# Kane band-tail density of states: notes for n-type Ge

## Conventions and the result

I use SI units. The elementary charge is $e$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute static permittivity. Singly charged impurities of density $N$ sit at independent, uniformly distributed points. Each one changes the potential energy of an electron by

$$v(r)=\mp\frac{e^2}{4\pi\varepsilon r}\,e^{-r/L},$$

with the upper sign for donors. The mean of the summed potential shifts both band edges equally. I absorb it into the edges $E_c$ and $E_v$, so that $V(\mathbf r)$ denotes the fluctuation about the mean and $E_g=E_c-E_v$ is unchanged.

The screening length $L$ follows from linear response. Where the potential energy is $V$, the electron density changes by $\delta n=-(\partial n/\partial\mu)V$, with $\mu$ the chemical potential. Poisson's equation away from the impurity then reads $\nabla^2V=V/L^2$, with

$$\frac1{L^2}=\frac{e^2}{\varepsilon}\frac{\partial n}{\partial\mu}.$$

The form $e^{-r/L}/r$ solves this equation, and its prefactor is fixed by the bare Coulomb potential at $r\to0$.

For an isotropic parabolic band of mass $m$, with spin included and $E$ measured from the mean edge into the band, the result I want is

$$\rho(E)=A\int_{-\infty}^{E}\sqrt{E-V}\;\frac{e^{-V^2/2V_{\rm rms}^2}}{\sqrt{2\pi}\,V_{\rm rms}}\,dV,\qquad A=\frac{(2m)^{3/2}}{2\pi^2\hbar^3},$$

$$V_{\rm rms}^2=\frac{e^4NL}{8\pi\varepsilon^2}.$$

Deep in the gap, for $E<0$ and $|E|\gg V_{\rm rms}$, it becomes

$$\rho(E)\simeq\frac{A\,V_{\rm rms}^2}{2\sqrt2\,|E|^{3/2}}\,e^{-E^2/2V_{\rm rms}^2}.$$

In the scaled energy $x=E/V_{\rm rms}$ I write $\rho=A\sqrt{V_{\rm rms}}\,Y(x)$, where

$$Y(x)=\frac1{\sqrt{2\pi}}\int_0^\infty\sqrt{k}\,e^{-(x-k)^2/2}\,dk.$$

### What gain means here

For the optical part I take a matrix element that is the same for every pair of conduction and valence states. The gain coefficient is then

$$g(\hbar\omega)=C(\hbar\omega)\int\rho_c(E)\,\rho_v(E-\hbar\omega)\,[f_c(E)-f_v(E-\hbar\omega)]\,dE,\qquad C>0.$$

Here $f_c$ and $f_v$ are Fermi functions with quasi-Fermi levels $F_c$ and $F_v$. With $a=(E-F_c)/k_BT$ and $b=(E-\hbar\omega-F_v)/k_BT$,

$$f_c-f_v=\frac{\sinh[(b-a)/2]}{2\cosh(a/2)\cosh(b/2)},\qquad b-a=\frac{F_c-F_v-\hbar\omega}{k_BT}.$$

The bracket is positive for every $E$ when $\hbar\omega<F_c-F_v$, and it is smaller than one. Gain below $E_g$ therefore depends on whether the joint density

$$J(\hbar\omega)=\int\rho_c(E)\rho_v(E-\hbar\omega)\,dE$$

is nonzero there. On the gain side $CJ$ is an upper bound, which $g$ approaches as the bracket tends to one.

## Route A: count impurities, then count states

### The distribution of the potential

I put $N\Omega$ impurities in a volume $\Omega$. Because their positions are independent, the characteristic function of the summed potential factorises:

$$\left[1+\frac1\Omega\int(e^{itv}-1)\,d^3r\right]^{N\Omega}\longrightarrow\exp\left[N\int(e^{itv}-1)\,d^3r\right]\quad(\Omega\to\infty).$$

Removing the mean gives

$$\ln\chi(t)=N\int(e^{itv}-1-itv)\,d^3r.$$

Minus the second derivative at $t=0$ is the variance:

$$V_{\rm rms}^2=N\int v^2\,d^3r=N\left(\frac{e^2}{4\pi\varepsilon}\right)^2 4\pi\int_0^\infty e^{-2r/L}\,dr=\frac{e^4NL}{8\pi\varepsilon^2}.$$

The factor $r^2$ of the volume element cancels the $1/r^2$ of the squared potential, so the core contributes a finite amount. The remaining integral is $L/2$.

Next I need the shape of the distribution. I set $t=\tau/V_{\rm rms}$, $r=Lp$ and $M=NL^3$. Then $|tv|=|\tau|z$ with

$$z=\frac{e^{-p}}{p\sqrt{2\pi M}}.$$

As $M\to\infty$ at fixed $\tau$ and $p$, $M(e^{\mp i\tau z}-1\pm i\tau z)$ tends to $-\tau^2e^{-2p}/(4\pi p^2)$. Its modulus never exceeds $\tau^2e^{-2p}/(4\pi p^2)$, because $|e^{iy}-1-iy|\le y^2/2$ for real $y$. This bound is integrable over volume, so dominated convergence lets me take the limit under the integral:

$$\ln\chi\to-\frac{\tau^2}{4\pi}\,4\pi\int_0^\infty e^{-2p}\,dp=-\frac{\tau^2}{2}.$$

By Lévy's continuity theorem $V/V_{\rm rms}$ tends in distribution to a standard Gaussian. The sign of the impurity charge has dropped out.

### Counting states locally

Now I treat the potential as constant over each small region that I count. At a point with potential $V$, the states below energy $E$ fill a momentum sphere of radius $\sqrt{2m(E-V)}$. Including spin, their number per volume is

$$n(E,V)=\frac{2}{(2\pi\hbar)^3}\,\frac{4\pi}{3}\,[2m(E-V)]^{3/2},\qquad E>V.$$

Its derivative with respect to $E$ is $A\sqrt{E-V}$. Averaging over the Gaussian distribution of $V$ gives the stated convolution. Regions with $V>E$ contribute nothing, which sets the upper limit of the integral.

The sharp edge of the undisturbed band is smoothed into a tail that reaches into the gap, while further inside the band the averaged density approaches the square root again. The curves are $Y(x)$ and the undisturbed $\sqrt x$ (zero for $x<0$), plotted against $x=E/V_{\rm rms}$. In these scaled variables no material parameter has to be fixed.

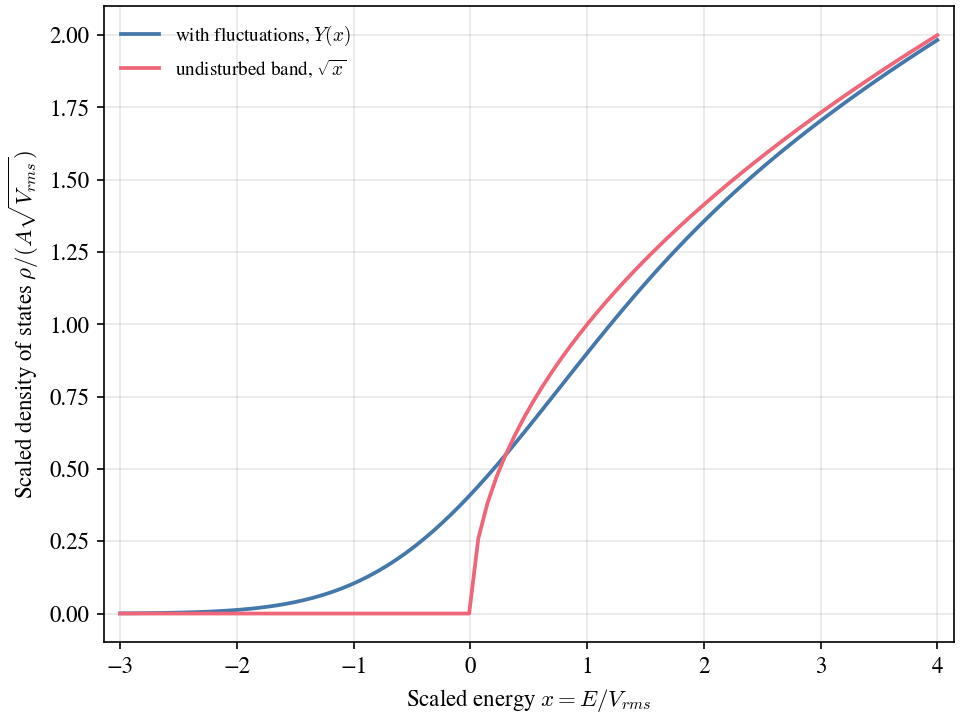

### The tail

For $E=-|E|$ I use the local kinetic energy $K=E-V$ as variable:

$$\rho=\frac{A\,e^{-E^2/2V_{\rm rms}^2}}{\sqrt{2\pi}\,V_{\rm rms}}\int_0^\infty\sqrt K\,e^{-K|E|/V_{\rm rms}^2}\,e^{-K^2/2V_{\rm rms}^2}\,dK.$$

The last exponential lies between $1-K^2/2V_{\rm rms}^2$ and 1. Replacing it by 1 leaves $\Gamma(3/2)(V_{\rm rms}^2/|E|)^{3/2}$, which gives the stated tail $\rho_{\rm tail}$. The lower bound brings in the ratio $\Gamma(7/2)/\Gamma(3/2)=15/4$. Together,

$$\left(1-\frac{15V_{\rm rms}^2}{8E^2}\right)\rho_{\rm tail}\le\rho\le\rho_{\rm tail}.$$

The Gaussian exponent thus comes with a factor $|E|^{-3/2}$. That factor measures how little kinetic energy remains available in wells deep enough to reach $E$.

### States below the mean edge

Integrating the local density up to $E=0$ gives $(2/3)A(-V)^{3/2}$ where $V<0$. Its average is the total density of states pushed into the gap:

$$n_{\rm tail}=\frac{2A}{3}\,\frac{2^{1/4}\,\Gamma(5/4)}{\sqrt{2\pi}}\,V_{\rm rms}^{3/2}.$$

### Consequence for gain

Let $D=\hbar\omega-E_g$. For undisturbed bands the two square roots convolve to

$$J_0=A_cA_v\int_0^D\sqrt{K(D-K)}\,dK=\frac{\pi}{8}A_cA_vD^2\quad(D>0),$$

and $J_0=0$ for $D\le0$. With tails, the conduction edge moves up by $V_1$ and the valence edge moves down by $V_2$. Each is Gaussian with variance $V_{\rm rms}^2$. The product $\rho_c\rho_v$ of averaged densities treats the two shifts as independent, so their sum has variance $2V_{\rm rms}^2$. Averaging the quadratic law over this sum gives, with $u=D/(\sqrt2V_{\rm rms})$,

$$J=\frac{\pi}{4}A_cA_vV_{\rm rms}^2\,h(u),\qquad h(u)=(1+u^2)\,\frac{1+\operatorname{erf}(u/\sqrt2)}{2}+\frac{u\,e^{-u^2/2}}{\sqrt{2\pi}}.$$

Since $h$ is the average of the square of the positive part of $u-w$ over a standard Gaussian $w$, it is positive for every $u$. For $F_c-F_v>E_g$ the undisturbed bands give gain between $E_g$ and $F_c-F_v$. With tails the gain continues below $E_g$, while the upper limit stays at $F_c-F_v$. There is no sharp lower edge any more, so an onset needs a chosen level of $J$.

Independence of the shifts matters. An electrostatic fluctuation moves both edges together. If electron and hole share one point, then $V_2=-V_1$, the sum vanishes, and $J$ returns to $J_0$. The gain below $E_g$ in this model comes from pairs whose edges are set by uncorrelated parts of the potential.

## Route B: Fourier modes and the inverse Laplace transform

### The variance from the spectrum

This time I never follow the potential of a single impurity through space. I write the fluctuation as a sum over modes,

$$V(\mathbf r)=\frac1\Omega\sum_{\mathbf q\ne0}v_q\,n_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r},\qquad n_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf R_j}.$$

The Fourier-transformed screening equation gives $v_q=\mp e^2/[\varepsilon(q^2+L^{-2})]$. Independent positions give $\langle|n_{\mathbf q}|^2\rangle=N\Omega$ and no correlation between different modes. Therefore

$$V_{\rm rms}^2=N\int\frac{d^3q}{(2\pi)^3}\,|v_q|^2=\frac{Ne^4}{2\pi^2\varepsilon^2}\int_0^\infty\frac{q^2\,dq}{(q^2+L^{-2})^2}.$$

The integral equals $\pi L/4$, and the variance is again $e^4NL/(8\pi\varepsilon^2)$.

I now replace the amplitudes $n_{\mathbf q}$ by Gaussian variables with the same second moments. As a sum of Gaussian variables, $V$ at any point is Gaussian, and for real $s$

$$\langle e^{-sV}\rangle=e^{s^2V_{\rm rms}^2/2}.$$

The replacement has to come before this average. For donors and $s>0$, the untruncated core would make $\int(e^{-sv}-1)\,d^3r$ diverge at $r\to0$.

### The trace instead of the count

The Laplace transform of the density of states is a trace per volume,

$$Z(s)=\int_{-\infty}^{\infty}\rho(E)e^{-sE}\,dE=\frac1\Omega\langle\operatorname{Tr}e^{-sH}\rangle,$$

where $H$ is the kinetic energy plus $V$, and $s>0$ is an inverse energy. I drop the commutator of kinetic and potential energy. The exponential then factorises, and

$$Z(s)=2\int\frac{d^3p}{(2\pi\hbar)^3}e^{-sp^2/2m}\,\langle e^{-sV}\rangle=2\left(\frac{m}{2\pi\hbar^2s}\right)^{3/2}e^{s^2V_{\rm rms}^2/2}.$$

The prefactor equals $A\,(\sqrt\pi/2)\,s^{-3/2}$, the transform of $A\sqrt E$. The other factor is the two-sided transform of the normalised Gaussian. A product of transforms belongs to a convolution, so the Kane formula is recovered.

I can also invert directly. On the path $s=(c+iy)/V_{\rm rms}$ with any $c>0$,

$$Y(x)=\frac1{4\sqrt\pi}\int_{-\infty}^{\infty}\frac{e^{cx+(c^2-y^2)/2}}{(c^2+y^2)^{3/4}}\cos\left[(c+x)y-\frac32\arctan\frac yc\right]dy.$$

This integral contains no sum over local potentials, so it is a separate way to evaluate the same function.

### The tail as a saddle point

The exponent $sE+s^2V_{\rm rms}^2/2$ is stationary at $s_0=-E/V_{\rm rms}^2$, which is positive in the gap. Its value there is $-E^2/2V_{\rm rms}^2$. Along the vertical path through $s_0$ the exponential is a Gaussian of width $1/V_{\rm rms}$ in $\operatorname{Im}s$. For $|E|\gg V_{\rm rms}$ this width is small compared with $s_0$, and $s^{-3/2}$ can be evaluated at $s_0$:

$$\rho\simeq A\,\frac{\sqrt\pi}{2}\left(\frac{V_{\rm rms}^2}{|E|}\right)^{3/2}\frac{e^{-E^2/2V_{\rm rms}^2}}{\sqrt{2\pi}\,V_{\rm rms}}.$$

Collecting factors gives the tail of Route A.

### Gain from a product of transforms

The joint density is a convolution in $D$, so its transform is the product of the two band transforms:

$$\tilde J(s)=\frac\pi4A_cA_v\,s^{-3}\,e^{s^2V_{\rm rms}^2}.$$

For $D=-\delta<0$ the saddle lies at $s_0=\delta/(2V_{\rm rms}^2)$. When $\delta\gg V_{\rm rms}$,

$$J\simeq\sqrt\pi\,A_cA_v\,\frac{V_{\rm rms}^5}{\delta^3}\,e^{-\delta^2/4V_{\rm rms}^2}.$$

The joint tail carries 4 in the exponent where a single band carries 2, because two independent variances add. For $\delta\gg V_{\rm rms}$, $J$ therefore falls more slowly with depth than either band's density of states does.

## What each route assumes

**Common to both.** The impurities are uncorrelated, singly charged and linearly screened. The band is isotropic and parabolic. The gain result also needs the pair-independent matrix element and the product of separately averaged densities.

**Route A.** The Gaussian is a limit law for $NL^3\to\infty$, while the variance holds for any $NL^3$. The local count treats $V$ as constant on the scale of the electron wave. Confinement to a length $L$ costs a kinetic energy of order $\hbar^2/(2mL^2)$, which the count omits. I therefore require this energy to be small compared with $V_{\rm rms}$.

**Route B.** The Gaussian enters as a premise about the mode amplitudes, with the impurity spectrum supplying the second moments. The semiclassical step is the dropped commutator. It is the same physical premise as the local count, applied to the trace. The saddle-point form further needs $|E|\gg V_{\rm rms}$, while the path integral for $Y$ does not.

## Numbers for n-type Ge

I take a donor density of 3 × 10¹⁹ cm⁻³ at 300 K, with all donors ionised and no compensation. The compiled static dielectric constant is 16.2 (Ioffe Institute). The compiled fundamental gap is 0.66 eV (Wing 2021) and the direct gap 0.8 eV (Waroquiers 2013), so the direct conduction minimum lies 0.14 eV above the lowest one. I let only the lowest minimum hold the screening electrons, leave injected carriers out of the screening, and describe that minimum by one isotropic band with an assumed density-of-states mass of 0.55 $m_e$.

With $N_c=2(mk_BT/2\pi\hbar^2)^{3/2}$ and normalised Fermi integrals $F_j$, the density is $n=N_cF_{1/2}(\eta)$, and

$$\frac{\partial n}{\partial\mu}=\frac{N_c}{k_BT}F_{-1/2}(\eta).$$

| quantity | value |
|---|---|
| reduced Fermi level $\eta$ | 2.07 |
| screening length $L$ | 1.23 nm |
| $V_{\rm rms}$ | 42.8 meV |
| $\rho$ at the mean edge | 2.36 × 10²⁰ eV⁻¹ cm⁻³ |
| states below the mean edge, $n_{\rm tail}$ | 7.05 × 10¹⁸ cm⁻³ |

Before using these values I check the premises. A sphere of radius $L$ holds on average 0.234 impurities, fewer than one, so the limit law of Route A does not justify the Gaussian here. The ratio of $\hbar^2/(2mL^2)$ to $V_{\rm rms}$ is 1.07, more than one half, so the semiclassical condition is not met either. The table gives values of the Kane model at this doping, and I do not read them as the tail of real Ge.

The scaled function does not depend on these inputs. I evaluate it by both routes and compare it with the tail formula:

| $x=E/V_{\rm rms}$ | $Y$, Route A | $Y$, Route B | tail formula |
|---|---|---|---|
| −4 | 1.34 × 10⁻⁵ | 1.34 × 10⁻⁵ | 1.48 × 10⁻⁵ |
| −3 | 6.42 × 10⁻⁴ | 6.42 × 10⁻⁴ | 7.56 × 10⁻⁴ |
| −2 | 0.0125 | 0.0125 | 0.0169 |
| −1 | 0.104 | 0.104 | 0.214 |
| 0 | 0.411 | 0.411 | – |
| 2 | 1.36 | 1.36 | – |

For the gain onset I use the direct gap and give both band edges the same $V_{\rm rms}$. As the level I choose the value of $J$ that undisturbed bands reach at $E_g+V_{\rm rms}/2$, which is 0.821 eV. Equating $J$ to this level gives $h(u)=1/8$, with the root $u=$ −0.763. The model with tails reaches the level at

$$\hbar\omega=E_g+\sqrt2\,u\,V_{\rm rms},$$

that is, at 0.754 eV. The onset at this level has moved down by 67.6 meV and lies below $E_g$. For this to be an onset of gain, the injection must keep $F_c-F_v$ above that photon energy, and the gain attains the bound $CJ$ in the limit of full inversion.